## The optimum oxygen fraction in oxychloride etching

A metal M is etched in a plasma of O₂ and Cl₂ by forming a volatile oxychloride $\mathrm{MO}_m\mathrm{Cl}_n$, with $m$ and $n$ positive integers. The product needs both oxygen and chlorine, and the two compete for the same surface sites. The problems below find the feed composition of greatest etch rate in a steady-state model with three premises. The index $i$ stands for O or Cl.

1. **Gas.** The feed has mole fractions $x$ of O₂ and $1-x$ of Cl₂, and the gas above the surface contains the two elements in the same proportion. The number density $N$ of molecules, counted before dissociation, is fixed. A fraction $\beta_i$ of each kind is dissociated. The atoms have masses $\mu_i$ and a Maxwell distribution at temperature $T$. Molecules do not adsorb.
2. **Sites.** The surface has $\sigma$ equivalent sites per unit area. A site is vacant, holds one O atom or holds one Cl atom, with probabilities $\theta_v$, $\theta_{\rm O}$ and $\theta_{\rm Cl}$ that add up to 1. An atom striking a vacant site sticks with probability $s_i$, and an atom striking an occupied site is reflected. An adsorbed atom desorbs with the first-order rate constant $d_i>0$.
3. **Reaction.** The occupations of different sites are statistically independent. A metal atom is removed, with a fixed rate constant, from a group of $m+n$ sites that holds $m$ O atoms and $n$ Cl atoms in a prescribed pattern. The event vacates these sites and leaves $\sigma$ unchanged. The product does not return.

None of the parameters depends on $x$ or on the coverages. Two limits of the model will be used. In **adsorption equilibrium**, the consumption of adsorbed atoms by etching is dropped in comparison with their desorption. On a **filled surface**, $\theta_v\to0$. Problems 2 to 4 find the optimum with both limits taken, Problems 5 to 7 remove them, and Problem 8 treats chromium.

### Problem 1. From the feed to the surface

Show that the adsorption rates per vacant site have the form $a_{\rm O}x$ and $a_{\rm Cl}(1-x)$, and find the constants $a_i$.

**Solution.** Each dissociated molecule gives two atoms, so the atom densities are

$$c_{\rm O}=2\beta_{\rm O}Nx,\qquad c_{\rm Cl}=2\beta_{\rm Cl}N(1-x).$$

Let $v$ be the velocity component toward the surface. The flux onto the surface is the density times the integral of $v$, weighted by the Maxwell distribution, over $v>0$. With Boltzmann's constant $k_B$,

$$\Gamma_i=c_i\int_0^\infty v\sqrt{\frac{\mu_i}{2\pi k_BT}}\;e^{-\mu_iv^2/2k_BT}\,dv=c_i\sqrt{\frac{k_BT}{2\pi\mu_i}} .$$

One site occupies the area $1/\sigma$, so a vacant site captures atoms of kind $i$ at the rate $s_i\Gamma_i/\sigma$. Inserting the densities gives $a_{\rm O}x$ and $a_{\rm Cl}(1-x)$, where

$$a_i=\frac{2\beta_iNs_i}{\sigma}\sqrt{\frac{k_BT}{2\pi\mu_i}} .\tag{1}$$

Thus $a_i$ is the adsorption rate per vacant site in the pure gas. The rates are linear in $x$ because $N$, $T$, $\beta_i$ and $s_i$ are independent of the feed composition.

### Problem 2. Rate law and coverages

(a) Write the etch rate and the steady-state balances of the two adsorbed species. (b) Solve the balances in adsorption equilibrium. (c) Take the limit of a filled surface, and identify the factor $k$ by which oxygen is favoured.

**Solution.** (a) For independent sites, the probability of a prescribed pattern is the product of the single-site probabilities. The number of metal atoms removed per site and unit time is therefore

$$r=\nu\,\theta_{\rm O}^m\,\theta_{\rm Cl}^n .\tag{2}$$

Here $\nu$ is the rate constant of one pattern times the number of such patterns per site. If the metal contains $\rho$ atoms per unit volume, its surface recedes with the velocity

$$V=\frac{\sigma r}{\rho},\tag{3}$$

so $V$ and $r$ peak at the same feed. Each event consumes $m$ oxygen and $n$ chlorine atoms. In the steady state, adsorption balances desorption plus consumption:

$$a_{\rm O}x\,\theta_v=d_{\rm O}\theta_{\rm O}+mr,\qquad a_{\rm Cl}(1-x)\,\theta_v=d_{\rm Cl}\theta_{\rm Cl}+nr .\tag{4}$$

(b) Define the dimensionless adsorption strengths

$$A=\frac{a_{\rm O}}{d_{\rm O}},\qquad B=\frac{a_{\rm Cl}}{d_{\rm Cl}} .$$

Without the terms in $r$, Eq. (4) gives $\theta_{\rm O}=Ax\theta_v$ and $\theta_{\rm Cl}=B(1-x)\theta_v$. The three probabilities add up to 1, which fixes $\theta_v=1/[1+Ax+B(1-x)]$. Hence

$$\theta_{\rm O}=\frac{Ax}{1+Ax+B(1-x)},\qquad\theta_{\rm Cl}=\frac{B(1-x)}{1+Ax+B(1-x)} .\tag{5}$$

This is the Langmuir isotherm for two competing species.

(c) At any feed, $\theta_v\le 1/[1+\min(A,B)]$. The surface therefore fills when $A$ and $B$ grow without bound at a fixed ratio

$$k=\frac AB=\frac{\beta_{\rm O}\,s_{\rm O}\,d_{\rm Cl}}{\beta_{\rm Cl}\,s_{\rm Cl}\,d_{\rm O}}\sqrt{\frac{\mu_{\rm Cl}}{\mu_{\rm O}}} .\tag{6}$$

On the filled surface we write $\theta_{\rm O}=\theta$ and $\theta_{\rm Cl}=1-\theta$. Equation (5) becomes

$$\theta=\frac{kx}{1-x+kx},\qquad\text{or}\qquad\frac{\theta}{1-\theta}=k\,\frac{x}{1-x} .\tag{7}$$

The ratio of oxygen to chlorine on the surface is $k$ times their ratio in the feed. By Eq. (6), this factor combines dissociation, thermal speed, sticking and desorption.

### Problem 3. The best coverage

Find the coverage at which the rate on a filled surface is greatest, and find that rate.

**Solution.** Equation (2) reads $r=\nu\theta^m(1-\theta)^n$. It vanishes at $\theta=0$, where oxygen is missing, and at $\theta=1$, where chlorine is missing. Between these ends $r$ is positive, and

$$\frac{d\ln r}{d\theta}=\frac m\theta-\frac n{1-\theta},\qquad\frac{d^2\ln r}{d\theta^2}=-\frac m{\theta^2}-\frac n{(1-\theta)^2}<0 .$$

Since $\ln r$ is strictly concave, the zero of its first derivative is the single maximum. It lies where $m(1-\theta)=n\theta$, which gives

$$\theta^*=\frac m{m+n},\qquad r^*=\nu\,\frac{m^mn^n}{(m+n)^{m+n}} .\tag{8}$$

The rate is greatest when the adsorbed layer contains oxygen and chlorine in the ratio $m:n$ of the product. This step used the rate law and the filling of the surface, without the isotherm. It therefore holds whatever mechanism sets $\theta$.

### Problem 4. The best feed and the width of the peak

Take a filled surface in adsorption equilibrium. (a) Find the feed fraction $x^*$ of greatest rate. (b) For $m=n=2$, find the interval of $x$ in which the rate is at least a fraction $q$ of its peak value, with $0<q<1$.

**Solution.** (a) Inserting Eq. (7) into Eq. (2) gives

$$r(x)=\nu\,\frac{(kx)^m(1-x)^n}{(1-x+kx)^{m+n}} .\tag{9}$$

The logarithmic derivative is

$$\frac{d\ln r}{dx}=\frac mx-\frac n{1-x}-\frac{(m+n)(k-1)}{1-x+kx}=\frac{m(1-x)-nkx}{x(1-x)(1-x+kx)} .$$

The last denominator is positive for $0<x<1$. The numerator falls linearly from $m$ at $x=0$ to $-nk$ at $x=1$, so it changes sign once, from positive to negative. The maximum lies at

$$\boxed{\,x^*=\frac{m}{m+nk}\,}\tag{10}$$

The same result follows from Problem 3. Solving Eq. (7) for the feed gives

$$x=\frac{\theta}{\theta+k(1-\theta)},\tag{11}$$

which rises from 0 to 1 as $\theta$ does, and $\theta=\theta^*$ reproduces Eq. (10). The peak rate is thus the $r^*$ of Eq. (8). At fixed $\nu$, a change of $k$ moves the peak and leaves its height unchanged. A larger $k$ moves it toward less oxygen, since less oxygen in the feed then suffices to reach $\theta^*$.

For a product with $m=n=2$, such as CrO₂Cl₂,

$$x^*=\frac1{1+k},\qquad r^*=\frac{\nu}{16} .\tag{12}$$

(b) For these exponents,

$$\frac r{r^*}=16\,\theta^2(1-\theta)^2=\left[1-(2\theta-1)^2\right]^2 .$$

The condition $r\ge qr^*$ is equivalent to $|2\theta-1|\le w$, with

$$w=\sqrt{1-\sqrt q}\, .$$

The limiting coverages are $(1\pm w)/2$. Equation (11) converts them into the ends of the feed interval:

$$x_\pm=\frac{1\pm w}{(1\pm w)+k(1\mp w)} .\tag{13}$$

### Problem 5. A surface with vacancies

Keep adsorption equilibrium, but let $A$ and $B$ be finite. Show that Eq. (10) keeps its form with a modified factor, and find the peak rate.

**Solution.** Writing $1=x+(1-x)$ turns the denominator of Eq. (5) into

$$1+Ax+B(1-x)=(1+A)x+(1+B)(1-x).$$

Define

$$k_v=\frac{1+A}{1+B},\qquad\phi=\frac{k_vx}{1-x+k_vx} .$$

The coverages then factorize:

$$\theta_{\rm O}=\frac A{1+A}\,\phi,\qquad\theta_{\rm Cl}=\frac B{1+B}\,(1-\phi).$$

The rate is a constant times $\phi^m(1-\phi)^n$, and $\phi$ depends on $x$ as $\theta$ does in Eq. (7), with $k_v$ in place of $k$. Problems 3 and 4 apply without further change and give

$$x^*=\frac m{m+nk_v},\qquad r_{\max}=r^*\left(\frac A{1+A}\right)^m\left(\frac B{1+B}\right)^n .\tag{14}$$

Vacancies lower the peak. Their effect on its position follows from $A=kB$:

$$k_v-k=\frac{1-k}{1+B} .$$

For $k\ne1$, the factor $k_v$ lies between $k$ and 1, and it tends to $k$ as the surface fills. Vacancies therefore move the optimum from Eq. (10) toward the stoichiometric feed $m/(m+n)$. For $k=1$ we have $k_v=1$ at any degree of filling, and the optimum does not move.

### Problem 6. Consumption on a filled surface

Keep the surface filled, but retain the terms in $r$ in Eq. (4). Find the feed that sustains the steady state of greatest rate. When does it coincide with Eq. (10)?

**Solution.** The right-hand sides of Eq. (4) are bounded, because the coverages do not exceed 1 and $r\le\nu$. If $a_{\rm O}$ and $a_{\rm Cl}$ grow without bound at a fixed ratio, $\theta_v$ again tends to zero. Dividing one balance by the other eliminates $\theta_v$:

$$\frac{a_{\rm O}}{a_{\rm Cl}}\,\frac x{1-x}=\frac{d_{\rm O}\theta+mr}{d_{\rm Cl}(1-\theta)+nr} .$$

Each coverage between 0 and 1 thus belongs to one feed. By Problem 3, the greatest rate is $r^*$, reached at $\theta^*=m/(m+n)$. Inserting these values gives

$$\frac{a_{\rm O}}{a_{\rm Cl}}\,\frac{x^*}{1-x^*}=\frac mn\;\frac{d_{\rm O}+(m+n)r^*}{d_{\rm Cl}+(m+n)r^*} .$$

With $a_{\rm O}/a_{\rm Cl}=k\,d_{\rm O}/d_{\rm Cl}$, the solution is

$$x^*=\frac m{m+nk_c},\qquad k_c=k\,\frac{1+\varepsilon_{\rm Cl}}{1+\varepsilon_{\rm O}},\qquad\varepsilon_i=\frac{(m+n)r^*}{d_i} .\tag{15}$$

The number $\varepsilon_i$ is the ratio of consumption to desorption for species $i$ at the peak. For oxygen, for example, $mr^*/(d_{\rm O}\theta^*)=(m+n)r^*/d_{\rm O}$. Equation (10) is recovered when both $\varepsilon_i$ tend to zero, which is the limit of adsorption equilibrium. It also holds at any strength of consumption if $d_{\rm O}=d_{\rm Cl}$, because the two factors in $k_c$ then cancel.

### Problem 7. Vacancies and consumption together

Let $m=n=2$, $a_{\rm O}=a_{\rm Cl}=a$ and $d_{\rm O}=d_{\rm Cl}=d$, so that $k=1$. Take neither limit. Show that Eqs. (2) and (4) have one steady state for each $0<x<1$, and that its rate is greatest at $x=1/2$.

**Solution.** Introduce the sum $S=\theta_{\rm O}+\theta_{\rm Cl}=1-\theta_v$ and the difference $D=\theta_{\rm O}-\theta_{\rm Cl}$. Adding and subtracting the balances (4) gives

$$a(1-S)=Sd+4r,\qquad a(2x-1)(1-S)=Dd .$$

Solving for $S$ and $D$ in terms of the rate yields

$$S=\frac{a-4r}{a+d},\qquad D=(2x-1)\,\frac{a\,(d+4r)}{d\,(a+d)} .\tag{16}$$

Since $\theta_{\rm O}\theta_{\rm Cl}=(S^2-D^2)/4$, the rate law becomes one equation for $r$:

$$G(r,x)\equiv S^2-D^2-4\sqrt{r/\nu}=0 .\tag{17}$$

The requirement $S\ge0$ confines the rate to $0\le r\le a/4$. On this interval $S^2$ falls with $r$, while $D^2$ does not fall and the square root rises. Hence $G$ is strictly decreasing in $r$. At the lower end,

$$G(0,x)=4x(1-x)\left(\frac a{a+d}\right)^2>0 ,$$

and at the upper end $S=0$, so $G<0$. There is therefore one root. At this root $|D|<S<1$, so both coverages and the vacancy fraction are positive.

At fixed $r$, the feed enters $G$ through $-D^2$, which is a negative multiple of $(2x-1)^2$. Raising $|2x-1|$ lowers $G$ and moves its root to a smaller rate. The rate is thus symmetric about $x=1/2$ and greatest there.

Equation (17) can also be solved for the two feeds that give a chosen rate below the peak:

$$|2x-1|=\frac{d\,(a+d)}{a\,(d+4r)}\sqrt{S^2-4\sqrt{r/\nu}}\, .\tag{18}$$

### Problem 8. Chromium with equal adsorption strengths

Chromium is removed as CrO₂Cl₂, and the two adsorption strengths are equal, $k=1$.

(a) For a filled surface in adsorption equilibrium, find the optimum feed, the shape of the rate curve, and the interval in which the rate is at least a fraction $q$ = 0.9 of its peak.

(b) To obtain absolute rates, take a model chromium film and plasma with the following assumed parameters. The velocities that follow are those of this model.

| Assumed parameter | Value |
|---|---|
| Density of feed molecules, $N$ | 10²¹ m⁻³ |
| Gas temperature, $T$ | 400 K |
| Dissociated fraction, $\beta_{\rm O}=\beta_{\rm Cl}$ | 0.2 |
| Sticking probability of chlorine, $s_{\rm Cl}$ | 0.5 |
| Desorption constant, $d_{\rm O}=d_{\rm Cl}=d$ | 100 s⁻¹ |
| Reaction constant, $\nu$ | 50 s⁻¹ |
| Site density, $\sigma$ | 10¹⁹ m⁻² |
| Atom density of the film, $\rho$ | 8 × 10²⁸ m⁻³ |

The atomic masses are given as 16.0 amu for O and 35.45 amu for Cl. Find the oxygen sticking probability that $k=1$ requires, the adsorption strengths, and the peak etch velocity under the conditions of (a).

(c) Find how vacancies and consumption change the rate curve and its optimum.

**Solution.** (a) With $m=n=2$ and $k=1$, Eq. (12) gives $x^*=1/2$. Equation (7) reduces to $\theta=x$, so the adsorbed layer has the composition of the feed, and Eq. (9) becomes

$$\frac r{r^*}=16\,x^2(1-x)^2 .\tag{19}$$

The ends of the interval (13) are $x_\pm=(1\pm w)/2$. For the given $q$ we have $w$ = 0.227, so the interval runs from $x$ = 0.387 to 0.613.

(b) With equal dissociated fractions and equal desorption constants, Eq. (6) gives $k=1$ when

$$s_{\rm O}=s_{\rm Cl}\sqrt{\mu_{\rm O}/\mu_{\rm Cl}}\, ,$$

that is, for $s_{\rm O}$ = 0.336. The smaller sticking probability offsets the greater thermal speed of the lighter atom. Equation (1) then gives the common adsorption constant $a$ = 2440 s⁻¹, and the strengths are $A=B=a/d$ = 24.4.

The peak rate per site is $r^*=\nu/16$ = 3.125 s⁻¹. By Eq. (3), the peak etch velocity is 0.391 nm/s.

(c) In adsorption equilibrium with $A=B$, the vacancy fraction is $1/(1+A)$ = 0.0393 at every feed. By Problem 5, $k_v=1$, and the whole curve (19) is multiplied by $[A/(1+A)]^4$ = 0.852.

The ratio of consumption to desorption defined in Eq. (15) is $\varepsilon=4r^*/d$ = 0.125 for both species, so $k_c=1$ as well. The model also meets the conditions of Problem 7, and the root of Eq. (17) gives the rate with both effects included. The table lists the etch velocity in nm/s. Each row holds for two feeds, because all three curves are symmetric about $x=1/2$.

| Oxygen fraction $x$ | Filled, in equilibrium | With vacancies, in equilibrium | With vacancies and consumption |
|---|---|---|---|
| 0.1 or 0.9 | 0.0506 | 0.0431 | 0.0391 |
| 0.2 or 0.8 | 0.160 | 0.136 | 0.123 |
| 0.3 or 0.7 | 0.276 | 0.235 | 0.219 |
| 0.4 or 0.6 | 0.360 | 0.307 | 0.297 |

At $x=1/2$ the three velocities are 0.391, 0.333 and 0.327 nm/s. Vacancies lower the peak by 14.8 %, and consumption lowers what remains by 1.7 %.

At $x$ = 0.1 the reduction by consumption is larger, 9.3 %. Etching takes equal numbers of O and Cl atoms from an unequal supply, and by Eq. (16) this increases the imbalance $|D|$ of the layer. The peak narrows accordingly. With $r$ set to $q$ times the peak rate of the full model, Eq. (18) gives an interval from $x$ = 0.396 to 0.604, which lies inside the interval of part (a).

The maximum stays at $x=1/2$ in all three curves of etch velocity against oxygen fraction, drawn for the model chromium film with $A=B$ = 24.4, $\nu$ = 50 s⁻¹ and $d$ = 100 s⁻¹. Vacancies scale the whole curve by the factor 0.852. Consumption lowers it further, only slightly at the peak and by a larger fraction on the flanks.

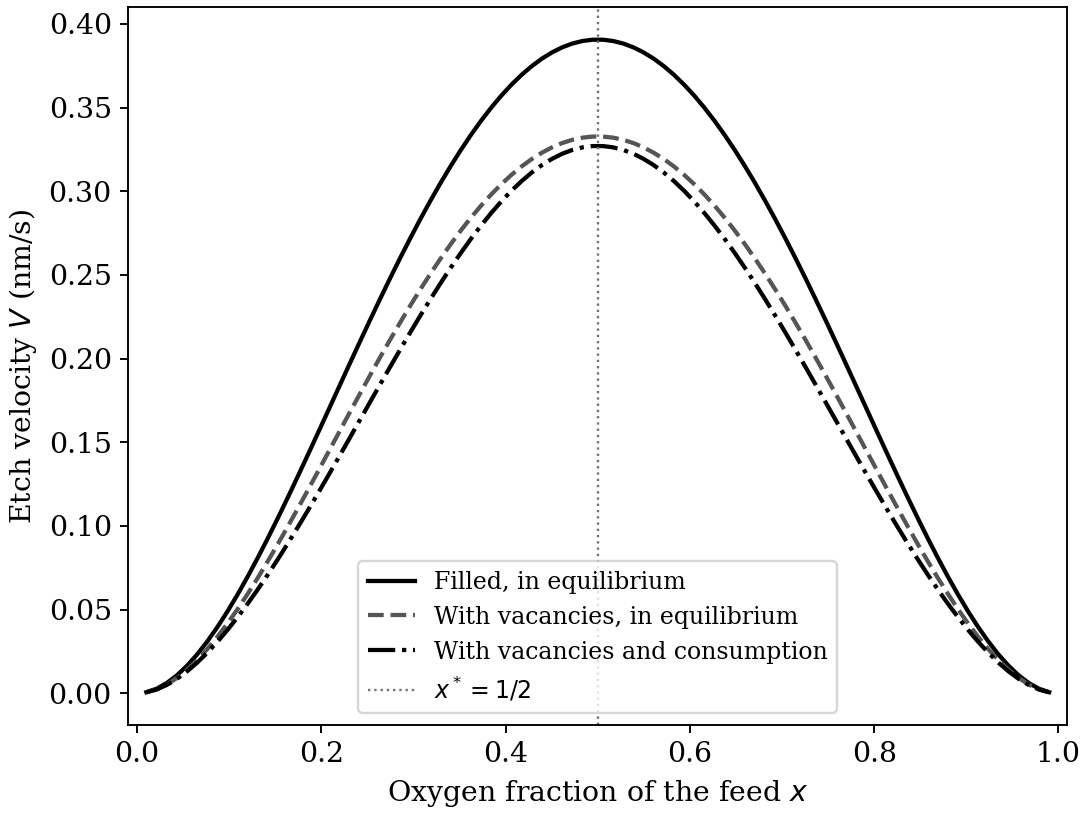

In all three treatments, the model chromium film with $k=1$ etches fastest at

$$x^*=\frac1{1+k}=\frac12 ,$$

that is, in a feed of equal molar amounts of O₂ and Cl₂.